# The gyration tensor and the optically active crystal classes

## Conventions and statement

Fields vary as $\exp[i(\mathbf k\cdot\mathbf r-\omega t)]$, SI units are used, and repeated Cartesian indices are summed. The whole linear response of the crystal, magnetic contributions included, is put into a permittivity that depends on the wave vector, so that $D_i=\varepsilon_0\varepsilon_{ij}(\omega,\mathbf k)E_j$ and $\mathbf B=\mu_0\mathbf H$. We take this response to be analytic in $\mathbf k$ and keep it to first order:

$$\varepsilon_{ij}(\omega,\mathbf k)=\bar\varepsilon_{ij}(\omega)+i\gamma_{ijl}(\omega)\,k_l .\tag{1}$$

The tensor $\bar\varepsilon$ is the background permittivity. If it is isotropic, $n$ is defined by $\bar\varepsilon_{ij}=n^2\delta_{ij}$; if it is birefringent, $n$ is the refractive index along an optic axis. The vacuum wavelength is $\lambda$, and $k_0=\omega/c=2\pi/\lambda$.

The unit wave normal is $\mathbf s$, and $\mathbf t_1,\mathbf t_2,\mathbf s$ form a right-handed orthonormal triad. The angle of a linear polarisation is counted from $\mathbf t_1$ towards $\mathbf t_2$, counterclockwise for an observer facing the oncoming light. The rotatory power $\rho$ is the increase of this angle per unit path.

A point operation is an orthogonal matrix $R=d\,C(\varphi)$, where $d=\det R=\pm1$ and $C(\varphi)$ is a proper rotation through $\varphi$. A mirror $m$ has $d=-1$ and $\varphi=\pi$. Of the 32 crystal classes, 11 contain the inversion, 11 are chiral (all their operations are proper), and 10 have improper operations but no inversion.

For a transparent crystal with time-reversal symmetry we shall prove three statements.

**(a)** The coefficient $\gamma_{ijl}$ is real and antisymmetric in $i,j$. It is dual to a dimensionless axial tensor of rank two, the *gyration tensor* $g$:

$$\gamma_{ijl}=\frac{e_{ijh}\,g_{hl}}{nk_0},\qquad g_{hl}=\frac{nk_0}{2}\,e_{hij}\gamma_{ijl},\tag{2}$$

where $e_{ijh}$ is the Levi-Civita symbol. The factor $nk_0$ is a convention. We split $g$ into symmetric and antisymmetric parts as $g_{hl}=g^S_{hl}+e_{hlj}v_j$.

**(b)** Symmetry allows $g^S\ne0$ in 15 classes, called optically active: the 11 chiral classes and $m$, $mm2$, $\bar4$, $\bar42m$. The classes $3m$, $4m m$ and $6m m$ allow only the antisymmetric part. In the other 14 classes $g=0$.

**(c)** In an isotropic background, to first order in $g$,

$$\rho=\frac{\pi G}{n\lambda},\qquad G=g_{ij}s_is_j=g^S_{ij}s_is_j .\tag{3}$$

Inserting (2) in (1) gives the constitutive relation in vector form,

$$\mathbf D=\varepsilon_0\left(\bar\varepsilon\,\mathbf E+i\,\mathbf E\times\boldsymbol\Gamma\right),\qquad \boldsymbol\Gamma=\frac{g\,\mathbf k}{nk_0},\tag{4}$$

which each derivation may use once it has established (a).

## First derivation: reciprocity, characters and normal modes

### The form of the linear term

For a medium in thermal equilibrium, with no applied magnetic field and no magnetic order, Onsager's reciprocity theorem states that

$$\varepsilon_{ij}(\omega,\mathbf k)=\varepsilon_{ji}(\omega,-\mathbf k).$$

Comparing equal powers of $\mathbf k$ in (1) gives $\bar\varepsilon_{ij}=\bar\varepsilon_{ji}$ and $\gamma_{ijl}=-\gamma_{jil}$. The absorbed power is proportional to the anti-Hermitian part of $\varepsilon$, so transparency requires $\varepsilon_{ij}^*=\varepsilon_{ji}$ for real $\mathbf k$. For the linear term this reads $-\gamma_{ijl}^*=\gamma_{jil}$, and together with the antisymmetry it makes $\gamma$ real.

For each $l$, an antisymmetric pair $ij$ has three independent components and can be written as $e_{ijh}$ contracted with a vector. This is the first of Eqs. (2). The second follows from $e_{hij}e_{ijp}=2\delta_{hp}$.

By Neumann's principle, every operation of the class satisfies $\varepsilon(R\mathbf k)=R\,\varepsilon(\mathbf k)R^{\mathsf T}$, so that $\gamma_{ijl}=R_{ii'}R_{jj'}R_{ll'}\gamma_{i'j'l'}$. The identity $e_{hij}R_{ii'}R_{jj'}=d\,R_{hh'}e_{h'i'j'}$ converts this into

$$g=d\,R\,g\,R^{\mathsf T}.\tag{5}$$

The factor $d$ identifies $g$ as an axial tensor, which completes (a).

### Counting the invariants

The map $g\mapsto d\,RgR^{\mathsf T}$ is a nine-dimensional representation of the point group. It commutes with transposition, so the symmetric and antisymmetric tensors carry separate representations, of dimensions six and three.

Let $\tau=\operatorname{tr}C(\varphi)=1+2\cos\varphi$. Then $\operatorname{tr}C(2\varphi)=\tau^2-2\tau$. The symmetric and antisymmetric squares of the vector representation have the characters $\tfrac12[(\operatorname{tr}R)^2\pm\operatorname{tr}R^2]$. Multiplication by $d$ gives

$$\chi_S=d\,(\tau^2-\tau),\qquad \chi_A=d\,\tau .\tag{6}$$

The number of independent invariant tensors is the multiplicity of the identity representation. By the orthogonality of characters it is

$$N_{S}=\frac1{|P|}\sum_{R\in P}\chi_{S}(R),\qquad N_{A}=\frac1{|P|}\sum_{R\in P}\chi_{A}(R),\tag{7}$$

where $|P|$ is the order of the point group $P$. If $P$ contains the inversion, its elements fall into pairs $R,-R$ with equal $\tau$ and opposite $d$, and both sums vanish. This disposes of 11 classes. The remaining 21 contain eight types of operation, with the following characters.

| Operation | $1$ | $2$ | $3$ | $4$ | $6$ | $m$ | $\bar4$ | $\bar6$ |
|---|---|---|---|---|---|---|---|---|
| $\tau$ | 3 | −1 | 0 | 1 | 2 | −1 | 1 | 2 |
| $\chi_S$ | 6 | 2 | 0 | 0 | 2 | −2 | 0 | −2 |
| $\chi_A$ | 3 | −1 | 0 | 1 | 2 | 1 | −1 | −2 |

In the next table $p(X)$ means $p$ operations of type $X$, with both senses of rotation counted. For example, class $4m m$ has $N_S=(6+2+0-8)/8=0$ and $N_A=(3-1+2+4)/8=1$.

| Class | Order | Operations besides the identity | $N_S$ | $N_A$ |
|---|---|---|---|---|
| $1$ | 1 | none | 6 | 3 |
| $2$ | 2 | $1(2)$ | 4 | 1 |
| $222$ | 4 | $3(2)$ | 3 | 0 |
| $3$ | 3 | $2(3)$ | 2 | 1 |
| $32$ | 6 | $3(2),2(3)$ | 2 | 0 |
| $4$ | 4 | $1(2),2(4)$ | 2 | 1 |
| $422$ | 8 | $5(2),2(4)$ | 2 | 0 |
| $6$ | 6 | $1(2),2(3),2(6)$ | 2 | 1 |
| $622$ | 12 | $7(2),2(3),2(6)$ | 2 | 0 |
| $23$ | 12 | $3(2),8(3)$ | 1 | 0 |
| $432$ | 24 | $9(2),8(3),6(4)$ | 1 | 0 |
| $m$ | 2 | $1(m)$ | 2 | 2 |
| $mm2$ | 4 | $1(2),2(m)$ | 1 | 1 |
| $\bar4$ | 4 | $1(2),2(\bar4)$ | 2 | 0 |
| $\bar42m$ | 8 | $3(2),2(m),2(\bar4)$ | 1 | 0 |
| $3m$ | 6 | $2(3),3(m)$ | 0 | 1 |
| $4m m$ | 8 | $1(2),2(4),4(m)$ | 0 | 1 |
| $6m m$ | 12 | $1(2),2(3),2(6),6(m)$ | 0 | 1 |
| $\bar6$ | 6 | $2(3),1(m),2(\bar6)$ | 0 | 0 |
| $\bar6m2$ | 12 | $3(2),2(3),4(m),2(\bar6)$ | 0 | 0 |
| $\bar43m$ | 24 | $3(2),8(3),6(m),6(\bar4)$ | 0 | 0 |

The first 11 rows are the chiral classes. These and the next four have $N_S>0$. Three more have $N_S=0$ and $N_A=1$, and the last three join the centrosymmetric classes in having $g=0$. This is (b).

### The normal modes

Put $\mathbf k=\nu k_0\mathbf s$, where $\nu$ is the refractive index of a mode. Eliminating $\mathbf B$ from Maxwell's equations gives

$$\nu^2\left[\mathbf E-\mathbf s\,(\mathbf s\cdot\mathbf E)\right]=\mathbf D/\varepsilon_0 .\tag{8}$$

Insert (4) with an isotropic background and write $X=n^2-\nu^2$. In the basis $\mathbf t_1,\mathbf t_2,\mathbf s$,

$$\begin{pmatrix}X&i\Gamma_3&-i\Gamma_2\\-i\Gamma_3&X&i\Gamma_1\\ i\Gamma_2&-i\Gamma_1&n^2\end{pmatrix}\begin{pmatrix}E_1\\E_2\\E_3\end{pmatrix}=0,\qquad \Gamma_3=\frac{\nu}{n}\,G .$$

The determinant vanishes when

$$n^2\left(X^2-\Gamma_3^2\right)-X\left(\Gamma_1^2+\Gamma_2^2\right)=0 .\tag{9}$$

Treated as a quadratic in $X$, this has the roots $X=\pm\Gamma_3+O(g^2)$. The third row of the matrix makes $E_3$ of first order in $g$, so its effect on the first two rows is of second order. To first order those rows are solved by the circular polarisations $\mathbf t_1\pm i\mathbf t_2$ with $X=\pm\Gamma_3$, whose indices are

$$\nu_\pm=n\mp\frac{G}{2n}.\tag{10}$$

A wave polarised along $\mathbf t_1$ at the origin is an equal mixture of the two modes. After a path $\zeta$ along $\mathbf s$ it is proportional to

$$\tfrac12\sum_\pm(\mathbf t_1\pm i\mathbf t_2)\,e^{i\nu_\pm k_0\zeta}=e^{ink_0\zeta}\left(\mathbf t_1\cos\theta+\mathbf t_2\sin\theta\right),\qquad\theta=\tfrac12(\nu_--\nu_+)k_0\zeta .$$

The polarisation stays linear and turns at the rate $\theta/\zeta=k_0G/(2n)=\pi G/(n\lambda)$. The antisymmetric part of $g$ drops out of $G$ because $e_{hlj}s_hs_l=0$. This is (c).

## Second derivation: transition amplitudes, polynomials and forward scattering

### The response of bound charges

Model the crystal as identical, non-interacting units of number density $\mathcal N$, each with the point symmetry of the class and each driven by the macroscopic field. A unit contains $Z$ spinless particles of charge $q$ and mass $m_q$, bound by a real potential, in a nondegenerate ground state $|0\rangle$. Its excited states $|a\rangle$ lie at energies $\hbar\omega_a$ above the ground state, and $\omega$ differs from every $\omega_a$. Since the Hamiltonian is real, all its eigenfunctions can be chosen real.

Describe the wave by a vector potential of amplitude $\mathbf A$, with zero scalar potential, so that $\mathbf E=i\omega\mathbf A$. The perturbation linear in the field is $-A_jJ_j(\mathbf k)e^{-i\omega t}$ plus its Hermitian conjugate, where

$$J_j(\mathbf k)=\frac{q}{2m_q}\sum_{\text{particles}}\left(p_j\,e^{i\mathbf k\cdot\mathbf r}+e^{i\mathbf k\cdot\mathbf r}p_j\right),\qquad J_j(\mathbf k)^\dagger=J_j(-\mathbf k).$$

The induced current density at wave vector $\mathbf k$ has the amplitude $\mathcal N[\langle J_i(-\mathbf k)\rangle-Zq^2A_i/m_q]$. By the definition of the permittivity it also equals $\varepsilon_0\omega^2(\varepsilon_{ij}-\delta_{ij})A_j$. Define the transition amplitudes $M^a_j(\mathbf k)=\langle a|J_j(\mathbf k)|0\rangle$ and put $\omega_p^2=\mathcal NZq^2/(\varepsilon_0m_q)$. First-order time-dependent perturbation theory for $\langle J_i(-\mathbf k)\rangle$ then gives

$$\varepsilon_{ij}=\left(1-\frac{\omega_p^2}{\omega^2}\right)\delta_{ij}+\frac{\mathcal N}{\varepsilon_0\hbar\omega^2}\sum_a\left[\frac{M^a_i(\mathbf k)^*M^a_j(\mathbf k)}{\omega_a-\omega}+\frac{M^a_j(-\mathbf k)^*M^a_i(-\mathbf k)}{\omega_a+\omega}\right].$$

Complex conjugation reverses both $\mathbf p=-i\hbar\nabla$ and the exponent of $e^{i\mathbf k\cdot\mathbf r}$. With real wave functions, therefore, $M^a_j(-\mathbf k)=-M^a_j(\mathbf k)^*$. The two numerators are equal, and

$$\varepsilon_{ij}=\left(1-\frac{\omega_p^2}{\omega^2}\right)\delta_{ij}+\sum_aW_a\,M_i^{a*}M_j^a,\qquad W_a=\frac{2\mathcal N\omega_a}{\varepsilon_0\hbar\omega^2(\omega_a^2-\omega^2)} .\tag{11}$$

For a unit small compared with the wavelength, expand the exponential to first order. This gives $M^a_j=i(u^a_j+i\,w^a_{jl}k_l)$, with

$$u^a_j=-\frac{iq}{m_q}\Big\langle a\Big|\sum p_j\Big|0\Big\rangle,\qquad w^a_{jl}=-\frac{iq}{2m_q}\Big\langle a\Big|\sum(p_jr_l+r_lp_j)\Big|0\Big\rangle .$$

Both are real, because each matrix element contains one factor of $\mathbf p$ between real functions. To first order the product in (11) is

$$M_i^{a*}M_j^a=u^a_iu^a_j+i\left(u^a_iw^a_{jl}-u^a_jw^a_{il}\right)k_l .$$

Comparison with (1) yields

$$\gamma_{ijl}=\sum_aW_a\left(u^a_iw^a_{jl}-u^a_jw^a_{il}\right),\qquad g_{hl}=nk_0\sum_aW_a\,e_{hij}\,u^a_iw^a_{jl}.\tag{12}$$

The coefficient $\gamma$ is real and antisymmetric in $i,j$ by inspection. The tensor $g$ is built from a polar vector, a polar tensor and one Levi-Civita symbol, so it is axial. A shift of the coordinates by $\mathbf b$ adds $u^a_jb_l$ to $w^a_{jl}$ and leaves (12) unchanged, because $\mathbf u^a\times\mathbf u^a=0$. This establishes (a).

### The allowed polynomials

The symmetric part of $g$ is equivalent to the quadratic form $Q(\mathbf r)=g_{hl}r_hr_l$, where $\mathbf r=(x,y,z)$ is now an arbitrary vector. By (12) it is a sum of triple products,

$$Q(\mathbf r)=nk_0\sum_aW_a\;\mathbf r\cdot\left(\mathbf u^a\times w^a\mathbf r\right).$$

A symmetry operation multiplies the ground state by $\pm1$ and mixes the real states of each excited level by an orthogonal matrix. A sum over a level of products $u^a_iw^a_{jl}$ is unchanged by both. A triple product acquires the factor $d$ under $R$, whereas $v_j=\tfrac12e_{jhl}g_{hl}$ contains two Levi-Civita symbols and is a polar vector. Hence

$$Q(R\mathbf r)=d\,Q(\mathbf r),\qquad R\mathbf v=\mathbf v .\tag{13}$$

Take the axis of an operation along $z$ and put $\xi=x+iy$. Every quadratic form is a combination of $z^2$, $|\xi|^2$, $z\xi$, $\xi^2$ and the conjugates of the last two. Under $C(\varphi)$ these four monomials are multiplied by $1$, $1$, $e^{i\varphi}$ and $e^{2i\varphi}$. The same factors hold for $-C(\varphi)$, since $Q$ is even in $\mathbf r$. A monomial therefore survives if its factor is $+1$ for a proper operation, or $-1$ for an improper one.

*Chiral classes.* The form $x^2+y^2+z^2$ survives every proper rotation, so all 11 are active. A twofold axis along $z$ removes $xz$ and $yz$, and a second one along $x$ removes $xy$. An axis of order 3, 4 or 6 leaves $x^2+y^2$ and $z^2$, both of which survive a perpendicular twofold axis. In $23$ and $432$ the threefold axis along $[111]$ permutes $x^2,y^2,z^2$ and makes their coefficients equal.

*Classes with the inversion.* Here $\varphi=0$, no factor equals $-1$, and $Q=0$.

*Classes $m$ and $mm2$.* A mirror normal to $z$ has $\varphi=\pi$ and keeps $z\xi$, that is, $xz$ and $yz$. Relabelling the axes, a mirror normal to $x$ keeps $xy$ and $xz$, and a mirror normal to $y$ keeps $xy$ and $yz$. Class $mm2$ has both of these mirrors and keeps $xy$.

*Classes $\bar4$ and $\bar42m$.* With $\varphi=\pi/2$ the monomial $\xi^2$ has the factor $-1$, so $\bar4$ keeps $x^2-y^2$ and $xy$. Adding a twofold axis along $x$ generates $\bar42m$ and removes $xy$.

*Class $\bar6$.* With $\varphi=\pi/3$ no factor equals $-1$, and $Q=0$.

*Classes with three or more mirrors.* For $\mathbf r$ in a mirror plane, (13) gives $Q(\mathbf r)=-Q(\mathbf r)=0$. The linear form that defines the plane is then a factor of $Q$. A nonzero quadratic form has at most two linear factors, so $Q=0$ in $3m$, $4m m$, $6m m$, $\bar6m2$ and $\bar43m$.

All 32 classes are now covered, and 15 remain.

| Classes | Basis for $Q$ |
|---|---|
| $1$ | $x^2,\ y^2,\ z^2,\ xy,\ xz,\ yz$ |
| $2$ | $x^2,\ y^2,\ z^2,\ xy$ |
| $222$ | $x^2,\ y^2,\ z^2$ |
| $3,\ 32,\ 4,\ 422,\ 6,\ 622$ | $x^2+y^2,\ z^2$ |
| $23,\ 432$ | $x^2+y^2+z^2$ |
| $m$ | $xz,\ yz$ |
| $mm2$ | $xy$ |
| $\bar4$ | $x^2-y^2,\ xy$ |
| $\bar42m$ | $x^2-y^2$ |

For the antisymmetric part, (13) demands a vector fixed by the whole group. A rotation fixes the vectors on its axis, a mirror fixes those in its plane, and $\bar1$, $\bar3$, $\bar4$ and $\bar6$ fix no nonzero vector. Thus $\mathbf v\neq0$ is allowed in the ten polar classes $1$, $2$, $3$, $4$, $6$, $m$, $mm2$, $3m$, $4m m$ and $6m m$. The last three of these are absent from the table of $Q$, which proves (b). The number of basis forms in each row equals the $N_S$ found from characters.

### Rotation by forward scattering

Let a transverse wave $\boldsymbol{\mathcal E}(\zeta)e^{iK\zeta}$, with $K=nk_0$, travel along $\mathbf s$ through the isotropic background, its envelope varying slowly over a wavelength. To first order in $g$ we may set $\mathbf k=K\mathbf s$ in (4), so the wave drives an extra polarisation $\mathbf P=i\varepsilon_0\mathbf E\times g\mathbf s$.

The longitudinal part of $\mathbf P$ produces a local longitudinal field of first order in $g$, which acts back on the transverse field in second order. The transverse part,

$$\mathbf P_\perp=i\varepsilon_0G\,\mathbf E\times\mathbf s ,$$

is the source in the wave equation $(\partial_\zeta^2+K^2)\mathbf E_\perp=-k_0^2\mathbf P_\perp/\varepsilon_0$. Since $(\partial_\zeta^2+K^2)e^{iK|\zeta|}=2iK\delta(\zeta)$, a sheet of thickness $d\zeta'$ at $\zeta'$ radiates the field

$$d\mathbf E=\frac{ik_0}{2n\varepsilon_0}\,\mathbf P_\perp(\zeta')\,e^{iK|\zeta-\zeta'|}\,d\zeta' .$$

The backward waves from different sheets carry the phases $e^{2iK\zeta'}$, whose integral is bounded by $1/K$ for any thickness. The forward waves add in phase and grow with the path. Keeping these gives

$$\frac{d\boldsymbol{\mathcal E}}{d\zeta}=\frac{ik_0}{2n}\,iG\,\boldsymbol{\mathcal E}\times\mathbf s=\frac{k_0G}{2n}\,\mathbf s\times\boldsymbol{\mathcal E}.\tag{14}$$

This is the equation of a vector turning rigidly about $\mathbf s$. Because $\mathbf s\times\mathbf t_1=\mathbf t_2$, the sense is positive for $G>0$, and the rate is $k_0G/(2n)=\pi G/(n\lambda)$. This proves (c), with the same sign as before.

## A cubic crystal of class 23

In class $23$ both routes give $g_{ij}=g_0\delta_{ij}$. All operations of this class are proper, so the quadratic form of $\bar\varepsilon$ obeys the same condition as $Q$, and the background is isotropic by symmetry. Then $\Gamma_1=\Gamma_2=0$ and $G=g_0$ for every wave normal. Equation (9) becomes $n^2-\nu^2=\pm g_0\nu/n$, with the positive roots

$$\nu_\pm=\sqrt{n^2+\frac{g_0^2}{4n^2}}\mp\frac{g_0}{2n}.$$

Within the constitutive law (1), the splitting $\nu_--\nu_+=g_0/n$ thus needs no expansion in $g_0$, and $\rho=\pi g_0/(n\lambda)$ is the same along $[100]$, $[110]$, $[111]$ and every other direction.

Take $23$ as the class of cubic Bi$_{12}$GeO$_{20}$, and represent such a crystal by a model with an assumed index $n$ = 2.5 and an assumed gyration constant $g_0$ = 0.0002 at $\lambda$ = 633 nm. The resulting numbers belong to the model and not to the compound. The circular indices differ by 8.00 × 10⁻⁵, and the rotatory power is 0.397 rad/mm, or 22.7 degrees per millimetre. A path of 2 mm turns the polarisation through 45.5 degrees.

The enantiomorphic crystal is obtained by inversion, which sends $g_0$ to $-g_0$ and reverses the rotation. Reversing $\mathbf s$ in a given crystal leaves $G$ unchanged but reverses the axis of rotation in (14). A wave sent back along its path with its line of polarisation preserved therefore recovers its initial line of polarisation.

The plot below shows the rotatory power (3) for $\mathbf s=(\cos\psi,\sin\psi,0)$ in this cubic model and in two achiral ones, class $\bar42m$ with $Q=g_0(x^2-y^2)$ and class $mm2$ with $Q=2g_0xy$, all with $n$ = 2.5, $g_0$ = 0.0002 and $\lambda$ = 633 nm. The background is taken as isotropic throughout, although symmetry requires this only of the cubic crystal. The cubic model gives 22.7 degrees per millimetre in every direction, whereas in the achiral models the rotation takes both signs and passes through zero where $\mathbf s$ lies in a mirror plane.

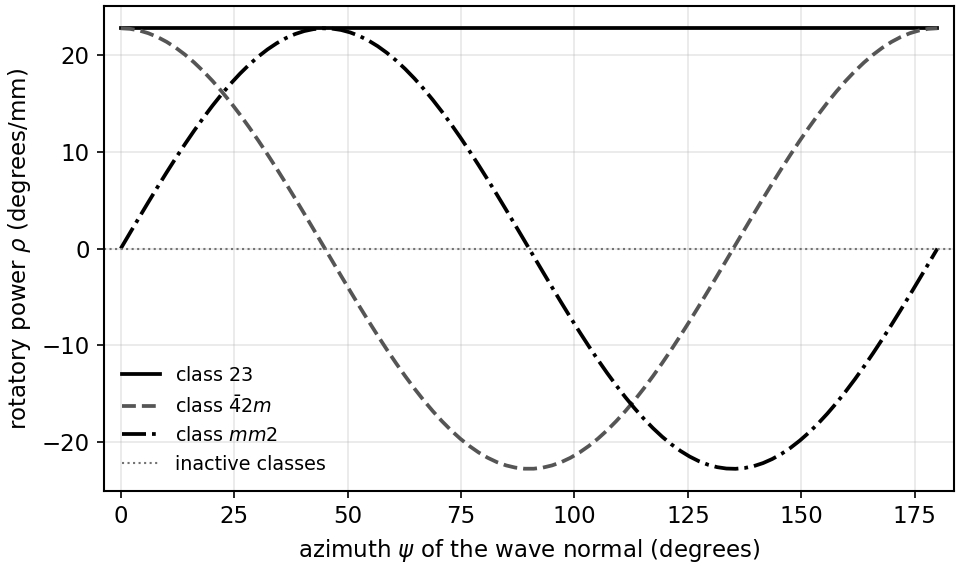

## What each route assumes

**The first route** assumes thermal equilibrium and time-reversal symmetry, through Onsager's theorem, and uses transparency as a separate premise to make $g$ real. Neumann's principle is applied to the macroscopic response. No model of the charges enters, so spin, interactions between cells and local fields are admitted. The characters give the number of allowed components and leave their values open. The rotation comes from the normal modes of an unbounded medium.

**The second route** assumes independent units of spinless bound charges, small compared with the wavelength, in a nondegenerate ground state and driven off resonance by the macroscopic field. Time reversal enters as the reality of the Hamiltonian, and the antisymmetry of $\gamma$ is derived without Onsager's theorem. Within this model, (12) gives the values of the components. The polynomial argument needs nothing beyond (13), so the forms it yields hold for any invariant axial tensor. The rotation rests on a slowly varying envelope and on keeping the forward wave.

**Both routes** assume linear response, the truncation (1) and, for (3), an isotropic background and first order in $g$. Statements (a) and (b) do not use the isotropy. Along an optic axis of a birefringent background, (c) holds with a modified $G$, which we find by inverting the permittivity. To first order in $g$,

$$(\varepsilon^{-1})_{ij}=(\bar\varepsilon^{-1})_{ij}-i\,e_{ijh}\frac{(\bar\varepsilon\,\boldsymbol\Gamma)_h}{\det\bar\varepsilon},$$

where we used $B_{ii'}e_{i'j'h}B_{j'j}=(\det B)\,e_{ijp}(B^{-1})_{ph}$ for the symmetric matrix $B=\bar\varepsilon^{-1}$. By (8), $\mathbf D$ is transverse and satisfies $(\varepsilon^{-1}\mathbf D)_\perp=\mathbf D/\nu^2$. The gyration enters this two-dimensional problem through the single number

$$\tilde G=\tilde g_{ij}s_is_j,\qquad \tilde g=\frac{n^4\,\bar\varepsilon\,g}{\det\bar\varepsilon}.$$

Along an optic axis the transverse block of $\bar\varepsilon^{-1}$ is $n^{-2}$ times the unit matrix. The modes are then circular, with $\nu_\pm^{-2}=n^{-2}\pm\tilde G/n^4$, and (10) and (3) hold with $\tilde G$ in place of $G$.

Since $\bar\varepsilon$ is invertible and commutes with every operation of the class, $\tilde g$ obeys (5) if and only if $g$ does, and the list of 15 classes is unchanged. In $3m$, $4m m$ and $6m m$ the tensor $\tilde g$ is antisymmetric, so $\tilde G=0$ for every wave normal. Along the axis $z$ of a uniaxial crystal $\tilde G=g_{zz}$. This component vanishes in $\bar4$ and $\bar42m$, while the six chiral uniaxial classes allow a rotatory power $\pi g_{zz}/(n\lambda)$ along the optic axis.